LARGE SCHMIDT NUMBER IN THE LEVICH RATE FOR A ROTATING PAD DISC

1. Result and premises

A metal disc turns at angular speed ω (in rad/s) in liquid solder and dissolves. Let j be the flux of pad metal into the melt, c_s its concentration in the melt at the disc face and c∞ its concentration far away. The rate constant k is defined by

j = k (c_s − c∞).

The Levich rate is

k_L = κ D^(2/3) ν^(−1/6) ω^(1/2), κ = 0.620,

with D the diffusivity of the dissolved pad metal and ν the kinematic viscosity of the melt. If ν and ω are known, a measured k gives D.

Premises:
– Steady laminar flow; disc wide enough for edge effects to be left out.
– Transport control: c_s is constant over the face.
– Dilute solution: D, ν and density are constant, and dissolution causes no normal flow at the face.
– Large Schmidt number, Sc = ν/D.

The last premise is the one examined here. The others are kept throughout.

2. The flow near the disc

Let z be the distance from the face into the melt, and ζ = z (ω/ν)^(1/2). The von Kármán similarity form is

u_r = rω F(ζ), u_θ = rω G(ζ), u_z = (νω)^(1/2) H(ζ).

Continuity and the radial and azimuthal momentum balances become

H′ = −2F
F″ = F² − G² + H F′
G″ = 2FG + H G′

with F(0) = H(0) = 0, G(0) = 1, and F, G → 0 as ζ → ∞.

Write F′(0) = a and G′(0) = −b. The conditions at infinity fix both. Their numerical values are taken here as given data of the von Kármán solution: a = 0.510233, b = 0.615922.

Wall series, order by order:
– At ζ = 0 the radial balance gives F″(0) = −G(0)² = −1. This is the centrifugal term.
– Its first derivative at ζ = 0 gives F‴(0) = −2 G(0) G′(0) = 2b.
– Hence F = aζ − ζ²/2 + bζ³/3 + …
– Integrating H′ = −2F gives

H = −aζ² + ζ³/3 − bζ⁴/6 + …

The leading term is flow towards the disc. The cubic term has the opposite sign, so it weakens that flow.

3. Diffusion, before any approximation in Sc

u_z depends on z alone and c_s is constant over the face, so c depends on z alone. With Θ = (c − c∞)/(c_s − c∞), the transport equation u_z dc/dz = D d²c/dz² becomes

Θ″ = Sc H Θ′, Θ(0) = 1, Θ(∞) = 0.

One integration gives Θ′(ζ) = Θ′(0) exp[Sc Φ(ζ)], where Φ(ζ) is the integral of H from 0 to ζ. A second integration, from 0 to ∞, gives −Θ′(0) = 1/J with

J = ∫₀^∞ exp[Sc Φ(ζ)] dζ.

The flux at the face is j = −D dc/dz at z = 0, so

k = D (ω/ν)^(1/2) / J(Sc).

J contains Sc but not ω. Under the premises kept here, k ∝ ω^(1/2) therefore holds at any Sc.

4. Where the assumption enters

Levich's step replaces H by −aζ². Then Φ = −aζ³/3. The substitution

ζ = ℓs, ℓ = [3/(a Sc)]^(1/3)

turns the exponent into −s³, and

J₀ = ℓ ∫₀^∞ exp(−s³) ds = ℓ Γ(4/3).

Inserting J₀ into k gives k_L, with

κ = (a/3)^(1/3) / Γ(4/3).

The exponent of ν is −1/2 + 1/3 = −1/6, and that of D is 1 − 1/3 = 2/3.

The length ℓ is the thickness scale of the concentration layer in units of (ν/ω)^(1/2). It falls as Sc^(−1/3). At ζ = ℓ the cubic term of H, divided by the magnitude of the quadratic term, is ℓ/(3a). The discarded part is thus of relative order Sc^(−1/3), not Sc^(−1).

5. First correction

Keep the cubic term of H. It adds ζ⁴/12 to Φ. In the variable s,

Sc Φ = −s³ + ε s⁴ + …, ε = e Sc^(−1/3), e = (1/12)(3/a)^(4/3).

The term-by-term expansion in ε is justified by Laplace's method. In the von Kármán solution F > 0 for ζ > 0, so H < 0 there, and H tends to a negative constant. Φ therefore decreases steadily to −∞, and the part of J beyond any fixed ζ > 0 is exponentially small in Sc. The wall region supplies the powers of Sc^(−1/3).

To first order in ε,

J/ℓ = ∫₀^∞ exp(−s³)(1 + ε s⁴) ds = Γ(4/3) + ε Γ(5/3)/3.

Division by Γ(4/3) gives

k = k_L / [1 + C₁ Sc^(−1/3)]

C₁ = (1/36)(3/a)^(4/3) Γ(5/3)/Γ(4/3) = 0.2980.

The bracket multiplies the transport resistance 1/k. Its correction is positive: the inflow is weaker than the parabola −aζ², the concentration layer is thicker, and k is lower than k_L.

6. The next term, as a measure of what is left out

The quartic term of H adds −bζ⁵/30 to Φ, which is δ s⁵ in the exponent, with

δ = d Sc^(−2/3), d = −(b/30)(3/a)^(5/3).

At order Sc^(−2/3) the integrand gains exp(−s³)(ε² s⁸/2 + δ s⁵). The two integrals needed are

∫₀^∞ s⁸ exp(−s³) ds = 2/3, ∫₀^∞ s⁵ exp(−s³) ds = 1/3.

Hence

k_L/k = 1 + C₁ Sc^(−1/3) + C₂ Sc^(−2/3) + O(Sc^(−1))

C₂ = (e² + d) / [3Γ(4/3)] = 0.1451.

7. Size for an Au disc in molten In

The setting is treated as a model melt: assumed ν = 0.25 mm²/s and assumed D = 0.005 mm²/s for dissolved Au. The disc turns at ω = 50 rad/s. All results below belong to this model.

Schmidt number: Sc = 50.0
Viscous length (ν/ω)^(1/2): 0.0707 mm
Concentration scale ℓ(ν/ω)^(1/2): 0.0346 mm
Levich rate k_L: 0.1616 mm/s

Contributions to k_L/k:

leading term: 1
first correction, C₁ Sc^(−1/3): 0.0809
next term, C₂ Sc^(−2/3): 0.0107

With the first correction, k = 0.1495 mm/s, which is 7.5 % below k_L. With the next term as well, k = 0.1481 mm/s, or 8.4 % below k_L.

8. Consequence for the extracted D

Let D_L be the diffusivity obtained by putting a measured k into the uncorrected Levich rate. Define

X = (D_L/ν)^(1/3), x = (D/ν)^(1/3) = Sc^(−1/3).

Since k_L = κ(νω)^(1/2) x², the reading gives X² = k/[κ(νω)^(1/2)]. The first-order corrected rate then reads

X² = x²/(1 + C₁x), or x² − C₁X² x − X² = 0.

The positive root is

x = [C₁X² + X(4 + C₁²X²)^(1/2)]/2, D = νx³.

For small X,

D/D_L = 1 + (3/2) C₁ (D_L/ν)^(1/3) + …

The factor 3/2 comes from inverting k ∝ D^(2/3): a relative error in k becomes 3/2 times as large in D.

Worked reading. Take a made-up k = 0.15 mm/s at the same ω and assumed ν. D is now the unknown, so its assumed value from section 7 is not used.

Step 1. X = 0.2615, so D_L = 0.00447 mm²/s.
Step 2. The quadratic gives x = 0.2719, so D = 0.00502 mm²/s.
Step 3. The corrected value is 12.4 % above D_L.
Step 4. Solving X² = x²/(1 + C₁x + C₂x²) numerically gives D = 0.00510 mm²/s.

A run over several speeds does not reveal this error. By section 3, k against ω^(1/2) is a straight line through the origin at any Sc. The finite Schmidt number changes the slope, and the uncorrected formula converts that slope into too small a D.

9. A criterion for dropping the correction

Let the first correction to 1/k be at most a fraction τ. Then C₁ Sc^(−1/3) ≤ τ, which requires

Sc ≥ (C₁/τ)³.

For τ = 2 % this gives Sc ≥ 3310. The model melt, with Sc = 50.0, does not meet it. The cube makes the demand steep: halving τ raises the required Sc by a factor of 8.

Sc is varied in the figure at fixed a and b, and the curves give the correction to 1/k as a percentage of 1/k_L, once with the C₁ term alone and once with the C₂ term added. The first correction comes down to τ = 2 % only at Sc = 3310, far to the right of the model melt at Sc = 50.0. The C₂ term raises the correction, most visibly at small Sc.

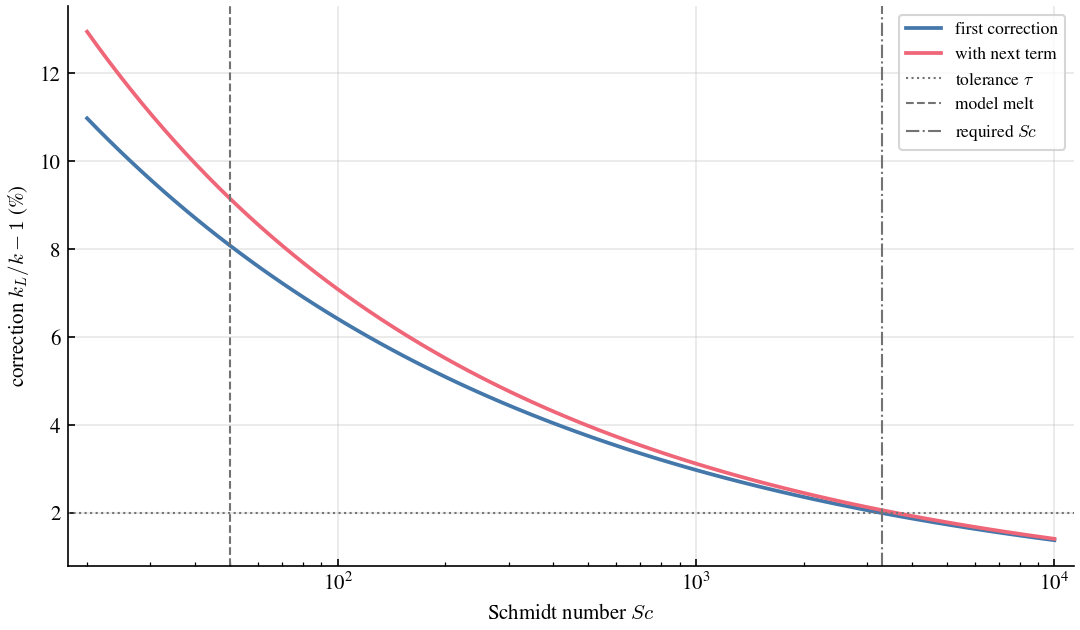

